# Rabi frequency of a spin beside a shorted microwave line

## Premises

**Student:** A short circuit has no voltage across it and absorbs no power. How can the power sent down the line decide how fast a spin next to the short turns over?

**Lecturer:** The spin responds to the magnetic field, the field is set by the current in the short, and that current is set by the incident wave. Each link carries a numerical factor, so we fix the conventions first. Units are SI, amplitudes are peak values, and spin operators are dimensionless. The Rabi frequency $f_R$ is the frequency at which the populations oscillate on resonance. There are four premises.

1. The line is lossless and carries one mode, of real impedance $Z_0$, at angular frequency $\omega$. The source is matched to it. The wave incident on the far end carries the time-averaged power $P$.
2. The short has zero impedance. It is one thin, straight wire that carries the whole end current. Its length $\ell$ is much greater than its distance $r$ from the spin and much smaller than the wavelength, so the current is uniform along it and the field is quasi-static. The surroundings are non-magnetic, and the model omits the fields of the other conductors.
3. The electron is a point-like spin $1/2$ with an isotropic factor $g>0$, located opposite the midpoint of the wire. A uniform static field $B_0$ points along $z$, and the microwave field at the spin, of amplitude $B_1$, is perpendicular to it.
4. There is no relaxation or dephasing. The drive is weak: $g\mu_B B_1/2h$ is small compared with the drive frequency and with the offset of the drive from any transition that leads out of the chosen pair of levels.

## The current in the short

**Student:** The first premise already bothers me. A matched line has no reflection, and a shorted line reflects everything.

**Lecturer:** The match is at the source end. The wave reflected by the short travels back and is absorbed there, so it makes no second trip and the incident amplitude is independent of the termination.

Let $s$ be the coordinate along the line, with the termination at $s=0$ and the source at negative $s$. With time dependence $e^{i\omega t}$, wavenumber $\beta$ and reflection coefficient $\Gamma$, the voltage and current are

$$V(s)=Z_0I_+\left(e^{-i\beta s}+\Gamma e^{i\beta s}\right),\qquad I(s)=I_+\left(e^{-i\beta s}-\Gamma e^{i\beta s}\right).$$

The minus sign appears because the ratio of voltage to current is $-Z_0$ for a wave running backwards. Choose the incident amplitude $I_+$ real and positive. Since $\cos^2\omega t$ averages to $1/2$,

$$P=\tfrac12Z_0I_+^2,\qquad I_+=\sqrt{2P/Z_0}.$$

A termination of impedance $Z_L$ imposes $V(0)=Z_LI(0)$, that is, $Z_0(1+\Gamma)=Z_L(1-\Gamma)$. Solving for $\Gamma$ gives

$$\Gamma=\frac{Z_L-Z_0}{Z_L+Z_0},\qquad I(0)=I_+(1-\Gamma)=\frac{2Z_0}{Z_0+Z_L}\,I_+.\tag{1}$$

For the short, $Z_L=0$ and $\Gamma=-1$, so its current has the amplitude

$$I_s=2I_+=2\sqrt{2P/Z_0}.\tag{2}$$

**Student:** Twice the current looks like four times the power. Where does that come from?

**Lecturer:** Power needs a voltage in phase with the current. With $\Gamma=-1$ we have $V=-2iZ_0I_+\sin\beta s$ and $I=2I_+\cos\beta s$. They are in quadrature, so the net flow $\tfrac12\mathrm{Re}(VI^*)$ vanishes at every $s$. The incident wave brings $P$ and the reflected wave removes $P$. At the short their voltages cancel and their currents add.

**Student:** But a narrow wire has inductance, so its impedance is not zero.

**Lecturer:** Equation (1) covers that case. Give the wire a reactance $X$, so that $Z_L=iX$. The current amplitude is then that of (2) multiplied by

$$\kappa_X=\left|\frac{Z_0}{Z_0+iX}\right|=\frac{1}{\sqrt{1+X^2/Z_0^2}}.\tag{3}$$

The ideal short of premise 2 is the limit $|X|\ll Z_0$.

## The field at the spin

**Lecturer:** Put the spin at the origin and run the wire parallel to $z$ through the point $x=0$, $y=r$. The vector from a current element at height $z'$ to the spin is $(0,-r,-z')$, and the cross product of $\hat{\mathbf z}$ with it is $r\,\hat{\mathbf x}$. The Biot–Savart law therefore gives a field along $x$, of amplitude

$$B_1=\frac{\mu_0I_s}{4\pi}\int_{-\ell/2}^{\ell/2}\frac{r\,dz'}{(r^2+z'^2)^{3/2}}=\frac{\mu_0I_s}{2\pi r}\,\frac{\ell}{\sqrt{\ell^2+4r^2}}.$$

For $\ell\gg r$ the last factor tends to one. With (2),

$$B_1=\frac{\mu_0I_s}{2\pi r}=\frac{\mu_0}{\pi r}\sqrt{\frac{2P}{Z_0}}.\tag{4}$$

**Student:** You laid the wire along $B_0$. Should it not be perpendicular?

**Lecturer:** It is the wire's field that has to be perpendicular to $B_0$. A field along $z$ couples to $S_z$ and cannot connect spin up with spin down. The field circles the wire, so a wire along $z$ meets the requirement on every side. Any other orientation that keeps the two fields perpendicular at the spin gives the same result.

**Student:** And if the conductor is a flat strip whose width is comparable to $r$?

**Lecturer:** Then add up filaments. Suppose the current is spread uniformly over a long, thin strip of width $w$, lying in the plane $y=r$ and centred on $x=0$. The filament at $x'$ gives a field proportional to $(r,-x',0)/(r^2+x'^2)$. The $y$ components cancel in pairs, and the $x$ components sum to

$$\frac{\mu_0I_s}{2\pi w}\int_{-w/2}^{w/2}\frac{r\,dx'}{r^2+x'^2}=\frac{\mu_0I_s}{2\pi r}\,\kappa_w,\qquad \kappa_w=\frac{2r}{w}\arctan\frac{w}{2r}.\tag{5}$$

The factor $\kappa_w$ tends to one for $w\ll r$, which is the thin wire of premise 2.

## The motion of the spin

**Lecturer:** The Hamiltonian is a static part $H_0$ plus the drive $g\mu_BB_1\cos(\omega t)\,S_x$. By premise 4 we keep two eigenstates of $H_0$, an upper one $|u\rangle$ and a lower one $|l\rangle$, with energies $\pm\hbar\omega_0/2$ measured from their midpoint. For the states we shall use, $S_x$ has no diagonal elements. Choose their phases so that

$$\langle u|S_x|l\rangle=\eta/2$$

is real and positive. A bare electron has $H_0=g\mu_BB_0S_z$, its states are spin up and spin down, and $\eta=1$. In terms of Pauli matrices acting on the pair,

$$H=\frac{\hbar\omega_0}{2}\sigma_z+\hbar\Omega\cos(\omega t)\,\sigma_x,\qquad \Omega=\frac{\eta\,g\mu_BB_1}{2\hbar}.\tag{6}$$

Write the state as $c_ue^{-i\omega t/2}|u\rangle+c_le^{i\omega t/2}|l\rangle$ and define the detuning $\delta=\omega_0-\omega$. Since $\cos(\omega t)\,e^{\pm i\omega t}=\tfrac12(1+e^{\pm2i\omega t})$, the Schrödinger equation becomes

$$i\dot c_u=\frac{\delta}{2}c_u+\frac{\Omega}{2}\left(1+e^{2i\omega t}\right)c_l,\qquad i\dot c_l=-\frac{\delta}{2}c_l+\frac{\Omega}{2}\left(1+e^{-2i\omega t}\right)c_u.$$

We now drop the terms in $e^{\pm2i\omega t}$.

**Student:** They have the same modulus as the terms you keep. What entitles you to drop them?

**Lecturer:** Their time average. Take $\Omega\ll\omega$ and $|\delta|\ll\omega$. During one period $\pi/\omega$ of those terms, the amplitudes change by amounts of order $\Omega/\omega$ and $|\delta|/\omega$, so to lowest order they can be held fixed in the integral over that period. The exponentials then integrate to zero, while the constant terms accumulate from one period to the next. This is the rotating-wave approximation, and it leaves

$$i\dot c_u=\tfrac12(\delta\,c_u+\Omega\,c_l),\qquad i\dot c_l=\tfrac12(\Omega\,c_u-\delta\,c_l).$$

Differentiating the first equation and substituting both gives $\ddot c_u=-\tfrac14(\Omega^2+\delta^2)c_u$. A spin that starts in $|l\rangle$ has $c_u(0)=0$ and $\dot c_u(0)=-i\Omega/2$, so

$$|c_u|^2=\frac{\Omega^2}{\Omega^2+\delta^2}\,\sin^2\left(\tfrac12\sqrt{\Omega^2+\delta^2}\;t\right).$$

On resonance this is $\tfrac12(1-\cos\Omega t)$. The populations oscillate at $f_R=\Omega/2\pi=\eta g\mu_BB_1/2h$, and inserting (4) gives the result:

$$\boxed{f_R=\eta\,\frac{g\mu_B\mu_0}{2\pi h\,r}\sqrt{\frac{2P}{Z_0}}}\tag{7}$$

with $\eta=1$ for a bare spin. A complete inversion takes the time $t_\pi=1/(2f_R)$.

**Student:** Equation (7) contains the incident current $\sqrt{2P/Z_0}$ and the plain long-wire factor $\mu_0/2\pi r$. You seem to have lost the doubling at the short.

**Lecturer:** It has cancelled against a half. A linearly polarised field of amplitude $B_1$ is the sum of two fields of amplitude $B_1/2$ that rotate in opposite senses, and the averaging retained the one that follows the precession. To see the doubling, replace the short by a load $Z_L=Z_0$ in series with the same wire. Equation (1) gives $I(0)=I_+$, so $f_R$ is halved, and restoring it takes four times the power.

## The donor nucleus

**Student:** I want to drive the electron of a $^{209}$Bi donor. If it is coupled to its nucleus, why should spin up and spin down be the eigenstates?

**Lecturer:** They need not be, and $\eta$ accounts for that. Call the nuclear spin $\mathbf K$, since $I$ is taken by the current. Our donor model has an isotropic hyperfine coupling $A>0$, with no nuclear Zeeman or quadrupole term:

$$H_0=E_ZS_z+A\,\mathbf S\cdot\mathbf K,\qquad E_Z=g\mu_BB_0.$$

Because $\mathbf S\cdot\mathbf K=S_zK_z+\tfrac12(S_+K_-+S_-K_+)$, the total projection $m=m_S+m_K$ is conserved. For $|m|\le K-\tfrac12$, the states $|{\uparrow},m-\tfrac12\rangle$ and $|{\downarrow},m+\tfrac12\rangle$ form a block, where the second label is $m_K$. Its diagonal elements are $\tfrac12E_Z+\tfrac12A(m-\tfrac12)$ and $-\tfrac12E_Z-\tfrac12A(m+\tfrac12)$. The ladder operators give the off-diagonal element $\tfrac12AC_m$, with $C_m=\sqrt{(K+\tfrac12)^2-m^2}$. The block is therefore

$$H_m=-\frac A4+\frac12\begin{pmatrix}E_Z+Am&AC_m\\AC_m&-(E_Z+Am)\end{pmatrix}.$$

Its eigenvalues are $-A/4\pm R_m/2$, where

$$R_m=\sqrt{E_Z^2+2mAE_Z+A^2(K+\tfrac12)^2}.$$

Define an angle between $0$ and $\pi$ by $\cos\theta_m=(E_Z+Am)/R_m$. The eigenstates are

$$|+,m\rangle=\cos\tfrac{\theta_m}{2}\,|{\uparrow},m-\tfrac12\rangle+\sin\tfrac{\theta_m}{2}\,|{\downarrow},m+\tfrac12\rangle,$$

$$|-,m\rangle=-\sin\tfrac{\theta_m}{2}\,|{\uparrow},m-\tfrac12\rangle+\cos\tfrac{\theta_m}{2}\,|{\downarrow},m+\tfrac12\rangle.$$

For $m=K+\tfrac12$ there is the single state $|{\uparrow},K\rangle$, which fits the formulas for $|+,m\rangle$ with $\theta_m=0$.

The operator $S_x=\tfrac12(S_++S_-)$ changes $m$ by one, so it has no diagonal elements, as (6) required. Take $|u\rangle=|+,m\rangle$ and $|l\rangle=|-,m-1\rangle$. Then $S_+|l\rangle=\cos(\theta_{m-1}/2)\,|{\uparrow},m-\tfrac12\rangle$, and projecting on $|u\rangle$ gives

$$\eta=\cos\frac{\theta_m}{2}\cos\frac{\theta_{m-1}}{2},\qquad \hbar\omega_0=\frac{R_m+R_{m-1}}{2}.\tag{8}$$

**Student:** So at a given $B_1$ the nucleus cannot speed up this transition.

**Lecturer:** Correct, since a product of two cosines cannot exceed one. For $E_Z\gg A(K+\tfrac12)$ both angles tend to zero, and the bare-spin rate returns.

## A numerical illustration

**Student:** Then put the $^{209}$Bi donor 80 nm from the shorted end of a titanium nitride line, with an incident power of 100 nW and a static field of 0.1 T.

**Lecturer:** We represent the line by premises 1 and 2, with an assumed impedance of 50 Ω. For the donor we assume $K$ = 4.5, $g$ = 2 and $A/h$ = 1.5 GHz. The results belong to this model and its assumed parameters. We drive the transition from $|-,4\rangle$ to $|+,5\rangle$ on resonance, so $m=5$ and $\theta_5=0$.

| Quantity | Obtained from | Value |
|---|---|---|
| Incident current $I_+$ | $\sqrt{2P/Z_0}$ | 0.0632 mA |
| Current in the short $I_s$ | (2) | 0.126 mA |
| Field amplitude $B_1$ | (4) | 0.316 mT |
| Bare-spin Rabi frequency | (7) with $\eta=1$ | 4.43 MHz |
| Zeeman frequency $E_Z/h$ | $g\mu_BB_0/h$ | 2.80 GHz |
| Resonance $\omega_0/2\pi$ | (8) | 10.09 GHz |
| Matrix-element factor $\eta$ | (8) | 0.972 |

**Student:** You kept two levels out of twenty. Does premise 4 hold?

**Lecturer:** Three other transitions leave our pair under $S_x$. The one from $|+,5\rangle$ to $|+,4\rangle$ lies at $(R_5-R_4)/2h$ = 0.208 GHz. The one from $|-,4\rangle$ to $|-,3\rangle$ lies at $(R_4-R_3)/2h$ = 0.217 GHz. The nearest to the drive goes from $|-,4\rangle$ to $|+,3\rangle$ and lies at $(R_4+R_3)/2h$ = 9.67 GHz, an offset of 425 MHz. The bare-spin rate $g\mu_BB_1/2h$ is 0.010 times that offset and less than a thousandth of the drive frequency, so the drive is weak in both senses.

**Student:** And what do the width and the inductance cost?

**Lecturer:** Both multiply $B_1$, and hence $f_R$. An assumed width of 50 nm gives $\kappa_w$ = 0.969 by (5), and an assumed reactance of 10 Ω gives $\kappa_X$ = 0.981 by (3). With both included, the model donor oscillates at 4.09 MHz. With the thin wire and ideal short of our premises, equation (7) gives **$f_R$ = 4.30 MHz**, and the electron is driven from the lower level to the upper one in $t_\pi$ = 116 ns.

The Rabi frequency beside the strip falls away from the $1/r$ line of the thin wire once the donor is closer than about one width, as the plot of $f_R$ against $r$ shows for our transition at $P$ = 100 nW and $B_0$ = 0.1 T. With $w$ = 50 nm and $X$ = 10 Ω it bends towards a limit of 21.2 MHz, because $\kappa_w$ tends to $\pi r/w$ for $r\ll w$. For $r\gg w$ the width no longer matters, and the two curves differ only by the factor $\kappa_X$ = 0.981.

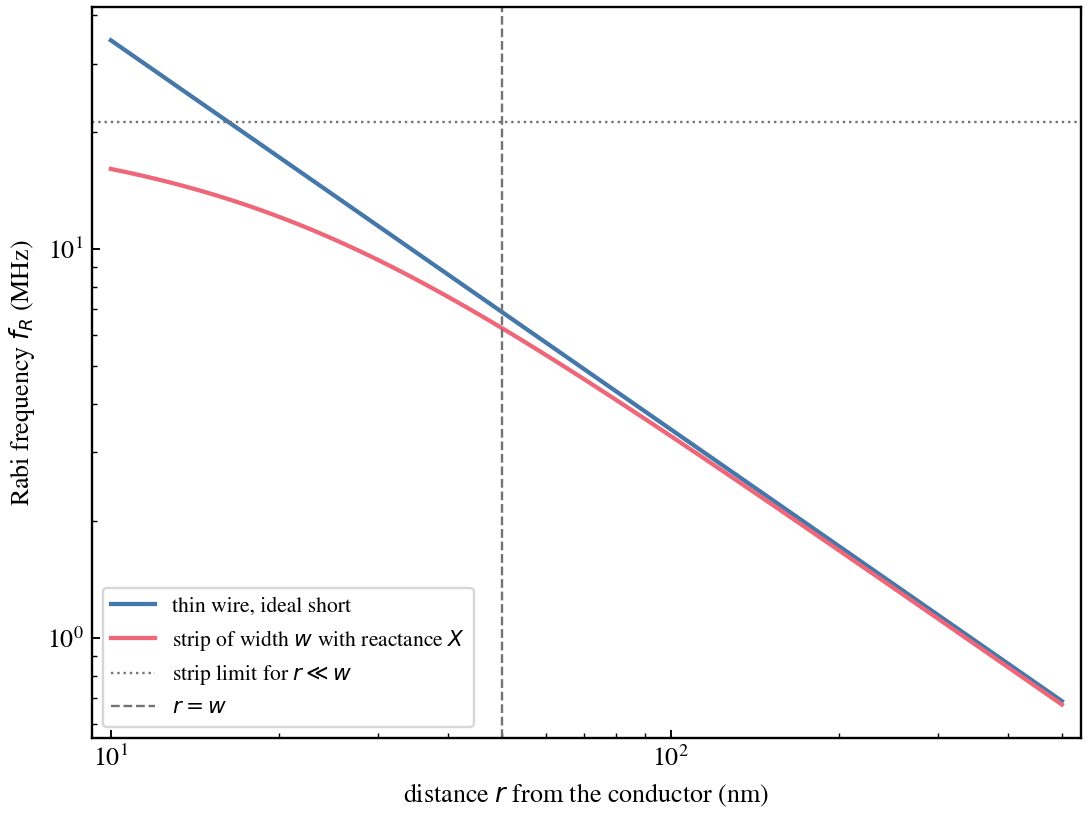

